\section*{A year of ageing in an oven-controlled resonator}

\textbf{Lecturer.} Here is the problem. A model silicon resonator of nominal frequency $f_0=10\,\mathrm{MHz}$ is held in its oven at $95\,^\circ\mathrm{C}$, that is at $T=(95+273.15)\,\mathrm{K}=368.15\,\mathrm{K}$. It contains independent defects, each of which relaxes once and irreversibly. A relaxation shifts the fractional frequency by $q$. A defect with barrier $E$ relaxes at the rate
\begin{equation}
k(E)=\nu\,e^{-E/k_BT}. \label{rate}
\end{equation}
The barriers are spread evenly: $g\,dE$ defects have barriers between $E$ and $E+dE$ for $0<E<E_m$, and none lie outside that range. The clock starts at $t=0$, when the resonator is at $T$ and every defect is still unrelaxed. The assumed parameters of the model are
\begin{itemize}
\item shift per defect $q=10^{-15}$, positive, so that the frequency rises;
\item barrier density $g=5 \times 10^{7}\,\mathrm{eV}^{-1}$;
\item attempt rate $\nu=10^{13}\,\mathrm{s}^{-1}$;
\item highest barrier $E_m=2\,\mathrm{eV}$.
\end{itemize}
One day is $86400\,\mathrm{s}$. Let $y(t)=[f(t)-f(0)]/f_0$ be the mean fractional shift.

(a) Find $y(t)$, and its values at $t_1=1$ day and $t_2=365$ days.

(b) The frequency is calibrated at $t_1$. By how much has it moved at $t_2$?

(c) When does the drift rate fall to the specified $r=10^{-11}$ per day?

(d) A second, identical resonator is held $10\,\mathrm{K}$ hotter from its own $t=0$. With $q$, $g$, $\nu$ and $E_m$ unchanged, how does the answer to (b) change?

\subsection*{Part (a): where the logarithm comes from}

\textbf{Student.} I object already. One defect has relaxed by time $t$ with probability $1-e^{-kt}$, and that saturates. Why should a sum of saturating terms give anything but saturation?

\textbf{Lecturer.} It does saturate, at $y=qgE_m=1.00 \times 10^{-7}$, when every defect has relaxed. The question is how it gets there. Add up the defects:
\begin{equation}
y(t)=qg\int_0^{E_m}\left[1-\exp\left(-\nu t\,e^{-E/k_BT}\right)\right]dE. \label{sum}
\end{equation}
Now use $u=\nu t\,e^{-E/k_BT}$ as the variable. What is $dE$?

\textbf{Student.} $dE=-k_BT\,du/u$. The limit $E=0$ becomes $x=\nu t$, and $E=E_m$ becomes $u_m=\nu t\,e^{-E_m/k_BT}$. The minus sign swaps the limits:
\begin{equation}
y(t)=A\int_{u_m}^{x}\frac{1-e^{-u}}{u}\,du,\qquad A=qgk_BT. \label{scaled}
\end{equation}

\textbf{Lecturer.} For $u$ well above one the integrand approaches $1/u$, and the integral of $1/u$ is a logarithm. Equal intervals of barrier height correspond to equal ratios of relaxation time, so equal numbers of defects wait in each decade of time.

\textbf{Student.} Then I can skip the integral. At time $t$ the barrier with $kt=1$ is
\begin{equation}
E^*(t)=k_BT\ln(\nu t). \label{edge}
\end{equation}
Suppose everything below $E^*$ has relaxed and nothing above it has. That gives $y=qgE^*=A\ln(\nu t)$. Why would I need more?

\textbf{Lecturer.} Because the edge is not sharp, and its two sides do not balance. Some defects above $E^*$, where $u<1$, have already relaxed. Some below it, where $u>1$, have not. Let $u_m\to0$ and $x\to\infty$ in these two counts. In units of $gk_BT$, the first count minus the second is
\begin{equation}
C=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du. \label{C}
\end{equation}
The two integrals are $0.7966$ and $0.2194$, so more defects have jumped early than are late.

\textbf{Student.} Their difference looks like Euler's constant. Looking like it is not a proof.

\textbf{Lecturer.} Integrate both by parts, with $1/u$ as the derivative of $\ln u$. The boundary terms vanish: at $u=1$ because $\ln 1=0$, at $u\to0$ because $(1-e^{-u})\ln u\to0$, and at infinity because $e^{-u}\ln u\to0$. What remains is
\begin{equation}
C=-\int_0^1e^{-u}\ln u\,du-\int_1^\infty e^{-u}\ln u\,du
=-\Gamma'(1)=\gamma=0.5772.
\end{equation}

\textbf{Student.} You sent the limits to zero and infinity. The resonator has finite ones.

\textbf{Lecturer.} So restore them. Splitting the integral in (\ref{scaled}) at $u=1$ and using (\ref{C}) gives
\begin{equation}
\frac{y(t)}{A}=\ln(\nu t)+\gamma+\int_x^\infty\frac{e^{-u}}{u}\,du-\int_0^{u_m}\frac{1-e^{-u}}{u}\,du. \label{full}
\end{equation}
The first correction is positive and smaller than $e^{-x}/x$, because $1/u<1/x$ throughout its range. The second integral is positive and smaller than $u_m$, because $1-e^{-u}<u$. Therefore, when $\nu t\gg1$ and $u_m\ll1$,
\begin{equation}
y(t)=qgk_BT\left[\ln(\nu t)+\gamma\right]. \label{result}
\end{equation}
The second condition says that the highest barriers have not yet begun to relax in appreciable numbers. Check both for our dates.

\textbf{Student.} The smallest $x$ is $\nu t_1=8.64 \times 10^{17}$. The largest $u_m$ is at $t_2$:
\begin{equation}
u_m(t_2)=\nu t_2\,e^{-E_m/k_BT}=1.32 \times 10^{-7}.
\end{equation}
Both conditions hold. For the values, $k_BT=0.03172\,\mathrm{eV}$, so
\begin{equation}
A=(10^{-15})\,(5 \times 10^{7}\,\mathrm{eV}^{-1})\,(0.03172\,\mathrm{eV})=1.586 \times 10^{-9}.
\end{equation}
The electronvolts cancel, as they must for a fractional shift. Then
\begin{equation}
y(t_1)=A\,(41.30+0.5772)=6.64 \times 10^{-8},\qquad
y(t_2)=A\,(47.20+0.5772)=7.58 \times 10^{-8}.
\end{equation}

\subsection*{Part (b): what the calibration removes}

\textbf{Student.} I don't trust those totals. They contain $\nu$, which you assumed. If $\nu$ were ten times larger, $y(t_1)$ would change by $A\ln10=3.65 \times 10^{-9}$.

\textbf{Lecturer.} It would, and so would $y(t_2)$, by the same amount. Subtract (\ref{result}) at the two dates:
\begin{equation}
\Delta y=y(t_2)-y(t_1)=qgk_BT\,\ln\frac{t_2}{t_1}. \label{change}
\end{equation}
Both $\nu$ and $\gamma$ drop out, as long as the two conditions hold at both dates.

\textbf{Student.} So
\begin{equation}
\Delta y=(1.586 \times 10^{-9})\,\ln(365/1)=9.36 \times 10^{-9},
\end{equation}
and the frequency has risen by
\begin{equation}
\Delta f=f_0\,\Delta y=(10\,\mathrm{MHz})\,(9.36 \times 10^{-9})=0.0936\,\mathrm{Hz}.
\end{equation}
How wrong can that be within the model?

\textbf{Lecturer.} Take the difference of the corrections in (\ref{full}). Both corrections lower the change, and together they lower it by less than $A\varepsilon$, where
\begin{equation}
\varepsilon=\frac{1}{\nu t_1}+u_m(t_2)=1.32 \times 10^{-7}.
\end{equation}
Here I replaced $e^{-x}/x$ by the larger $1/x$.

\subsection*{Part (c): the drift rate}

\textbf{Student.} Now I differentiate (\ref{result}) and get $A/t$. But two functions can be close while their slopes differ. Why may I differentiate an approximation?

\textbf{Lecturer.} You need not. Differentiate the sum (\ref{sum}) and then change the variable:
\begin{equation}
\frac{dy}{dt}=qg\int_0^{E_m}k\,e^{-kt}\,dE
=\frac{A}{t}\int_{u_m}^{x}e^{-u}\,du
=\frac{A}{t}\left(e^{-u_m}-e^{-x}\right). \label{drift}
\end{equation}
The bracket is smaller than one. Between $t_1$ and $t_2$ it is larger than $1-\varepsilon$, because $e^{-u_m}>1-u_m$ and $e^{-x}<1/x$. So the slope is $A/t$ to within the fraction $\varepsilon$.

\textbf{Student.} Setting $A/t_c=r$ gives
\begin{equation}
t_c=\frac{A}{r}=\frac{1.586 \times 10^{-9}}{10^{-11}\,\mathrm{day}^{-1}}=159\,\mathrm{days}.
\end{equation}
That lies between the two dates, so the bound applies. Could the drift climb above the specification again later?

\textbf{Lecturer.} No. By (\ref{drift}) the drift rate is below $A/t$ at every $t>0$, and for $t>t_c$ that is below $r$.

\subsection*{Part (d): a hotter oven}

\textbf{Student.} Here I really disagree with the formula. The rates in (\ref{rate}) are exponential in $1/T$, yet (\ref{change}) is proportional to $T$. Which defects are relaxing on day 1?

\textbf{Lecturer.} Look at the integrand $k\,e^{-kt}$ in (\ref{drift}). Its derivative with respect to $k$ is $(1-kt)e^{-kt}$, so it peaks at $kt=1$. That is your edge (\ref{edge}) again:
\begin{equation}
E^*(t_1)=1.31\,\mathrm{eV},\qquad E^*(t_2)=1.50\,\mathrm{eV}.
\end{equation}

\textbf{Student.} Take the first of these barriers and heat the oven to $T'=378.15\,\mathrm{K}$. Its rate is multiplied by
\begin{equation}
\exp\left[\frac{E^*(t_1)}{k_B}\left(\frac1T-\frac1{T'}\right)\right]=2.98.
\end{equation}
Why isn't the year's ageing multiplied by the same factor?

\textbf{Lecturer.} Because in the hotter resonator that barrier has had its turn before $t_1$, so most of its shift is already in the calibration. Follow the edge instead. Between the two dates it sweeps the energy range
\begin{equation}
E^*(t_2)-E^*(t_1)=k_BT\ln\frac{t_2}{t_1},
\end{equation}
and a flat distribution puts $g$ defects per unit energy wherever that range lies. Heating moves the range upwards and widens it in proportion to $T$.

The plot below shows the fraction of defects relaxed, $1-e^{-k(E)t}$, against barrier height at $t_1$ and $t_2$, for ovens at $T=368.15\,\mathrm{K}$ and $T'=378.15\,\mathrm{K}$, with $\nu=10^{13}\,\mathrm{s}^{-1}$ in both. The area between the two curves for one oven, multiplied by $g$, is the number of defects that relax between the dates. In the hotter oven both curves lie at higher barriers, but the gap between them is nearly the same.

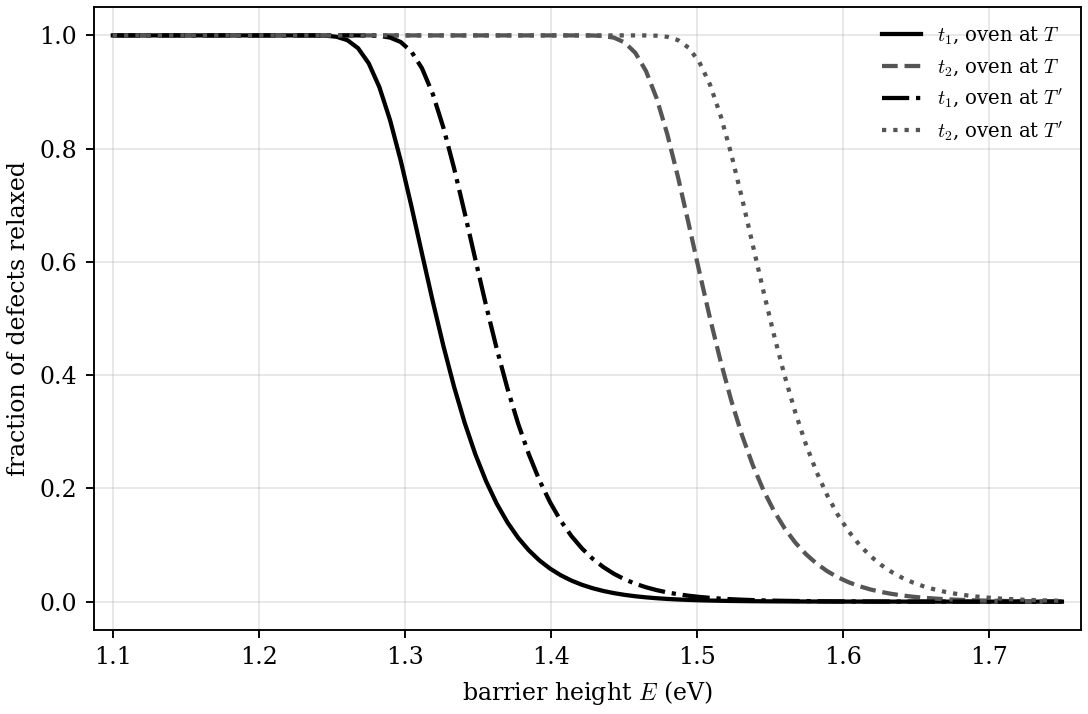

\textbf{Student.} The range must still stay clear of $E_m$. At $T'$ I find $u_m(t_2)=6.98 \times 10^{-7}$, which is still far below one. So
\begin{equation}
\frac{\Delta y'}{\Delta y}=\frac{T'}{T}=1.027,\qquad \Delta y'=9.61 \times 10^{-9}.
\end{equation}
The exponential is still there, then. It decides which defects relax during the year, while the width of the swept range decides how many.

\textbf{Lecturer.} And the number that relax between the two dates in the first resonator follows from $\Delta y/q=9.36 \times 10^{6}$. Multiply it by $q$ and by $f_0$, and you recover the $0.0936\,\mathrm{Hz}$ of part (b).